\section*{Zn in a reused cleaning bath: the assumption of equilibrium at withdrawal}

\subsection*{Premises and notation}

I follow Zn through a cleaning bath that is reused for lots $m=1,2,\dots$ of wafers arriving from plasma processing. I write $N$ for the number of Zn atoms per unit wafer area and $C$ for the number per unit volume of liquid, and I give both the index $m$ at the moment when lot $m$ is withdrawn. The loading law rests on four premises.

\begin{enumerate}
\item The bath is well mixed, has a constant volume $V$ and starts clean, $C_0=0$. Zn enters and leaves on the wafer surfaces; no liquid is carried out or added, and the walls hold no Zn.
\item Every lot has the wetted area $A$, arrives with the uniform density $N_{\mathrm{in}}$ and stays for the same time $\tau$.
\item Surface and liquid are in equilibrium when $N=KC$. The partition coefficient $K$ is a length and stays constant over the life of the bath.
\item Every lot reaches this equilibrium before it is withdrawn.
\end{enumerate}

I call a lot acceptable if $N_m\le sN_{\mathrm{in}}$, with an allowed fraction $s<1$. The life of the bath is the number of lots it treats before the first unacceptable one. I keep premises 1 to 3 throughout and examine premise 4.

My scaled variables are
\begin{equation}
x=\frac{AK}{V},\qquad n_m=\frac{N_m}{N_{\mathrm{in}}},\qquad u_m=\frac{KC_m}{N_{\mathrm{in}}}.
\end{equation}
Here $x$ is the equilibrium ratio of the Zn on one lot to the Zn in the liquid. The variable $u_m$ is the scaled surface density that would be in equilibrium with the bath, whereas $n_m$ is the one that the lot carries away. I take $s>x/(1+x)$.

\subsection*{Where equilibrium enters}

By premises 1 and 2, the Zn gained by the liquid is the Zn lost by the lot, $V(C_m-C_{m-1})=A(N_{\mathrm{in}}-N_m)$. Multiplying by $K/(VN_{\mathrm{in}})$, I get
\begin{equation}
u_m-u_{m-1}=x\,(1-n_m),\qquad u_0=0.
\label{eq:balance}
\end{equation}
This balance holds whether or not the lot has equilibrated. It is one equation for the two unknowns $u_m$ and $n_m$, and premise 4 enters by supplying the second:
\begin{equation}
n_m-u_m=0.
\label{eq:closure}
\end{equation}
The two together give $1-u_m=(1-u_{m-1})/(1+x)$. Iterating from the clean bath, and marking equilibrium results with a zero, I obtain the loading law
\begin{equation}
n_m^{(0)}=1-(1+x)^{-m}.
\label{eq:law0}
\end{equation}
It increases with $m$ and, with $m$ treated as a real variable, reaches $s$ at
\begin{equation}
M_0=\frac{L}{\lambda},\qquad L=-\ln(1-s),\qquad \lambda=\ln(1+x).
\label{eq:life0}
\end{equation}
The life is the integer part $\lfloor M_0\rfloor$, and my condition on $s$ makes $M_0>1$.

Equation~\eqref{eq:closure} fixes how much Zn a lot takes away and, through the balance, how much it leaves for later lots to meet. When I drop it, I therefore have to recalculate both the exit density and the history of the bath.

\subsection*{A finite immersion time}

In place of premise 4 I assume first-order exchange: Zn leaves the surface with the flux $kN$, where $k$ is a constant release rate, and returns with a flux proportional to $C$. Premise 3 requires the two fluxes to cancel at $N=KC$, so the return flux is $kKC$. With $t$ counted from the immersion of a lot, the scaled densities obey
\begin{equation}
\frac{dn}{dt}=-k\,(n-u),\qquad \frac{du}{dt}=xk\,(n-u).
\label{eq:rates}
\end{equation}
Subtracting the second equation from the first gives
\begin{equation}
\frac{d}{dt}(n-u)=-k(1+x)\,(n-u).
\end{equation}
The factor $1+x$ appears because the gap closes from both sides: the surface empties while the liquid fills. Lot $m$ enters with $n=1$ and meets $u=u_{m-1}$, so its initial gap is $1-u_{m-1}$. At withdrawal the gap is
\begin{equation}
n_m-u_m=\varepsilon\,(1-u_{m-1}),\qquad \varepsilon=e^{-k(1+x)\tau}.
\label{eq:gap}
\end{equation}
This replaces Eq.~\eqref{eq:closure}. The number $\varepsilon$, between 0 and 1, is the fraction of the initial gap that survives the immersion. It is the same for every lot, and premise 4 is the limit $\varepsilon\to0$.

To solve Eqs.~\eqref{eq:balance} and \eqref{eq:gap} together I set $w_m=1-u_m$. The gap equation becomes $1-n_m=w_m-\varepsilon w_{m-1}$, and the balance becomes
\begin{equation}
w_{m-1}-w_m=x\,(w_m-\varepsilon w_{m-1}).
\end{equation}
With $w_0=1$ the solution is geometric,
\begin{equation}
w_m=q^m,\qquad q=\frac{1+\varepsilon x}{1+x}<1.
\label{eq:q}
\end{equation}
Then $1-n_m=(q-\varepsilon)q^{m-1}$, and since $q-\varepsilon=(1-\varepsilon)/(1+x)$, the loading law for a finite immersion is
\begin{equation}
n_m=1-\frac{(1-\varepsilon)(1+\varepsilon x)^{m-1}}{(1+x)^m}.
\label{eq:law}
\end{equation}
It returns Eq.~\eqref{eq:law0} at $\varepsilon=0$. For $\varepsilon\to1$, a vanishing immersion time, it gives $n_m\to1$, so that each lot leaves as it came.

Because $q<1$, the exit density still rises from lot to lot. I set $n_m=s$ in Eq.~\eqref{eq:law}, take logarithms and find the crossing at
\begin{equation}
M_\varepsilon=1+\frac{L-\lambda+\ln(1-\varepsilon)}{\lambda-\ln(1+\varepsilon x)}.
\label{eq:life}
\end{equation}
The life is $\lfloor M_\varepsilon\rfloor$ provided that the first lot is acceptable. That lot leaves with $n_1=(x+\varepsilon)/(1+x)$, so the proviso reads
\begin{equation}
\varepsilon\le\varepsilon_c=s(1+x)-x,
\qquad\text{or}\qquad
\tau\ge\tau_{\min}=\frac{-\ln\varepsilon_c}{k(1+x)}.
\label{eq:threshold}
\end{equation}
For a shorter immersion the life is zero, although the bath starts clean.

\subsection*{The first correction}

Expanding Eq.~\eqref{eq:law} in $\varepsilon$ at fixed $m$ and $x$, I find
\begin{equation}
n_m=n_m^{(0)}+\varepsilon\,\frac{1-(m-1)x}{(1+x)^m}+O(\varepsilon^2).
\label{eq:firstn}
\end{equation}
The two terms in the numerator have different origins. The positive one comes from the factor $1-\varepsilon$ and is the Zn that the present lot has not had time to release. The negative one comes from the factor $(1+\varepsilon x)^{m-1}$: since $q>1/(1+x)$, the $m-1$ earlier lots together released less than in equilibrium, so the present lot meets a cleaner bath. The first-order correction changes sign at $m=1+1/x$.

Conservation of Zn requires such a change of sign. Summing Eq.~\eqref{eq:balance} over all lots and using $u_m\to1$ gives
\begin{equation}
\sum_{m=1}^{\infty}(1-n_m)=\frac1x
\end{equation}
for every $\varepsilon<1$. The bath takes up the same total amount whatever the immersion time, so an excess on the early lots is balanced by a deficit on the late ones.

For the life I write $M_\varepsilon=M_0+a_1\varepsilon+a_2\varepsilon^2+\dots$ and multiply Eq.~\eqref{eq:life} by its denominator. With both logarithms expanded, this gives
\begin{equation}
\bigl(M_0-1+a_1\varepsilon+a_2\varepsilon^2\bigr)
\bigl(\lambda-x\varepsilon+\tfrac12x^2\varepsilon^2\bigr)
=L-\lambda-\varepsilon-\tfrac12\varepsilon^2+O(\varepsilon^3).
\end{equation}
Comparing the coefficients of $\varepsilon$ and $\varepsilon^2$, I get
\begin{equation}
a_1=-\frac{1-(M_0-1)x}{\lambda},\qquad
a_2=\frac{2xa_1-1-(M_0-1)x^2}{2\lambda}.
\label{eq:coeffs}
\end{equation}
Dividing $a_1\varepsilon$ by $M_0=L/\lambda$ gives the first relative correction to the life:
\begin{equation}
\frac{M_\varepsilon-M_0}{M_0}=-B\varepsilon+O(\varepsilon^2),\qquad
B=\frac{1+x}{L}-\frac{x}{\lambda}.
\label{eq:firstM}
\end{equation}

For $x\to0$ at fixed $s$, the factor $B$ tends to $1/L-1$, which is positive for $s<1-1/e$. If $s$ is small as well, this limit expands as $1/s-3/2+O(s)$. The fractional loss of life is then $\varepsilon/s$ to leading order, so the condition for using the equilibrium life is $\varepsilon\ll s$, which is stronger than $\varepsilon\ll1$. I can read the reason from Eq.~\eqref{eq:law}, which to first order in the small quantities $\varepsilon$ and $mx$ is
\begin{equation}
n_m\simeq\varepsilon+mx,\qquad\text{so that}\qquad
M_\varepsilon\simeq\frac{s-\varepsilon}{x}.
\label{eq:budget}
\end{equation}
The unreleased Zn occupies a part $\varepsilon$ of the allowance $s$ from the first lot onward, and the loading of the bath has the remainder to fill.

The next term is governed by a different parameter. From Eq.~\eqref{eq:coeffs}, in the same limit $x\to0$,
\begin{equation}
\frac{a_2\varepsilon^2}{a_1\varepsilon}\to\varepsilon\left[1+\frac{1}{2(1-L)}\right],
\label{eq:ratio}
\end{equation}
which is $3\varepsilon/2$ for small $s$. It contains no factor $1/s$. For small $x$ and $s$, the second-order term thus stays small beside the first even when the first removes most of the life.

I can also fix the sign of the change without expanding. For $m\ge1$ and $0<\varepsilon<1$, the inequalities $1-\varepsilon<e^{-\varepsilon}$ and $1+\varepsilon x<e^{\varepsilon x}$ give
\begin{equation}
(1-\varepsilon)(1+\varepsilon x)^{m-1}<e^{-\varepsilon[1-(m-1)x]}.
\end{equation}
The right side is at most 1 when $(m-1)x\le1$, and then $n_m>n_m^{(0)}$. Hence, if $(M_0-1)x\le1$, every finite immersion time gives $M_\varepsilon<M_0$.

\subsection*{Size of the correction for Zn after plasma processing}

I take lots of $25$ wafers of diameter $300$~mm, wetted and contaminated on both faces, so that $A=3.53$~m$^2$ with the edges left out. The bath has $V=0.04$~m$^3$, and the immersion lasts $\tau=300$~s. The wafers arrive with $N_{\mathrm{in}}=1.0 \times 10^{12}$~cm$^{-2}$ of Zn and may leave with at most $1.0 \times 10^{10}$~cm$^{-2}$, which makes $s=0.010$. For the exchange I assume $K=1000$~nm and $k=0.02$~s$^{-1}$. These two values define a model surface and liquid, and all the numbers below belong to that model.

The inputs give $x=8.84 \times 10^{-5}$ and $M_0=113.75$, an equilibrium life of $113$ lots. Since $(M_0-1)x=0.00996$ is below 1, the finite immersion time must lower the crossing point. The surviving fraction of the gap is $\varepsilon=0.00248$, so each lot covers $99.75$\% of the way to equilibrium. The amplification factor in Eq.~\eqref{eq:firstM} is, however, $B=98.5$, and the first correction is
\begin{equation}
a_1\varepsilon=-27.76,\qquad B\varepsilon=24.4\,\%.
\end{equation}
The second-order term is $a_2\varepsilon^2=-0.10$, less than a hundredth of the first. The unexpanded Eq.~\eqref{eq:life} gives $M_\varepsilon=85.89$, a life of $85$ lots, and the simple estimate in Eq.~\eqref{eq:budget} gives $85.1$. About a quarter of the equilibrium life is lost.

Equation~\eqref{eq:gap} lets me split the Zn on the last acceptable lot into its two parts. Of the total $9.92 \times 10^{9}$~cm$^{-2}$, the part in equilibrium with the loaded bath is $7.46 \times 10^{9}$~cm$^{-2}$, and the surviving gap is $2.46 \times 10^{9}$~cm$^{-2}$. The first lot leaves with $2.57 \times 10^{9}$~cm$^{-2}$, against $8.83 \times 10^{7}$~cm$^{-2}$ from the equilibrium law. The ratio of these two is $1+\varepsilon/x=29.0$. For the exit density of the first lot, the condition for using premise 4 is therefore $\varepsilon\ll x$, which in this model is stricter than the condition for the life.

Changing the immersion time with the other inputs fixed, I obtain the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\tau$ (s) & $\varepsilon$ & $M_0+a_1\varepsilon$ & $M_\varepsilon$ & life (lots)\\
\hline
$240$ & $0.00823$ & $21.57$ & $20.42$ & $20$\\
$300$ & $0.00248$ & $85.99$ & $85.89$ & $85$\\
$360$ & $7.46 \times 10^{-4}$ & $105.39$ & $105.38$ & $105$\\
$420$ & $2.25 \times 10^{-4}$ & $111.23$ & $111.23$ & $111$\\
$600$ & $6.14 \times 10^{-6}$ & $113.68$ & $113.68$ & $113$\\
\hline
\end{tabular}
\end{center}

In the last row the life has regained its equilibrium value. At the other end, Eq.~\eqref{eq:threshold} puts the failure of the first lot at immersions shorter than $\tau_{\min}=231$~s. Since $k$ and $\tau$ enter through their product, the first row also describes the original immersion time with a release rate lower by one fifth.

To limit the loss to a fraction $f$ of $M_0$ at first order, I need $B\varepsilon\le f$, or
\begin{equation}
\tau\ge\frac{\ln(B/f)}{k(1+x)}.
\label{eq:time}
\end{equation}
For $f=0.05$ this is $379$~s. Each further $\ln 2/[k(1+x)]=34.7$~s of immersion halves the first-order loss.

The crossing point rises steeply beyond $\tau_{\min}$ and then levels off at $M_0$, with a loss of about 5\% left at the time where $B\varepsilon=f$. The curve shows $M_\varepsilon$ from Eq.~\eqref{eq:life} against the immersion time, cut off at zero, for fixed $x=8.84 \times 10^{-5}$, $s=0.010$ and $k=0.02$~s$^{-1}$. The points are the first-order values from the table, which stay close to the curve even where most of the life is lost.

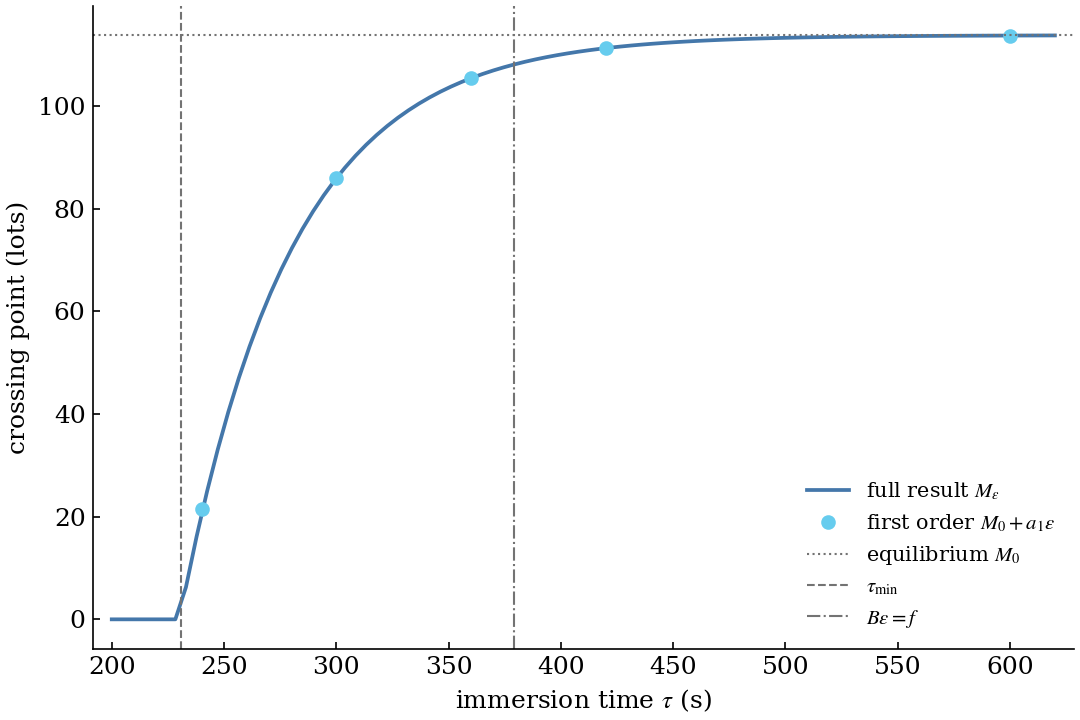

\subsection*{Separating slow release from loading}

Premise 4 enters a second time if I infer $K$ from an exit density. Inverting Eq.~\eqref{eq:law0} for the first lot, when that lot in fact obeys Eq.~\eqref{eq:law}, yields the apparent value
\begin{equation}
x_{\mathrm{app}}=\frac{n_1}{1-n_1}=\frac{x+\varepsilon}{1-\varepsilon}.
\end{equation}
In the model this overstates $x$, and with it $K$, by a factor of $29.1$. Inserted in Eq.~\eqref{eq:life0}, it predicts a crossing at $3.9$ lots instead of $85.9$, because it treats an offset common to all lots as an increment added by each one. The equilibrium formula thus overestimates the life of this bath when given the true $K$, and underestimates it when given a $K$ inferred from the first lot.

The first two lots suffice to separate the effects. Equation~\eqref{eq:law} gives $q=(1-n_2)/(1-n_1)$, and Eq.~\eqref{eq:q} gives $1-q=x(1-n_1)$. Eliminating $q$, and then solving the expression for $n_1$ for $\varepsilon$, I find
\begin{equation}
x=\frac{n_2-n_1}{(1-n_1)^2},\qquad \varepsilon=n_1-x\,(1-n_1).
\end{equation}
Under premises 1 to 3 and the rate law \eqref{eq:rates}, these two values and the allowed fraction $s$ determine the life through Eqs.~\eqref{eq:life} and \eqref{eq:threshold}.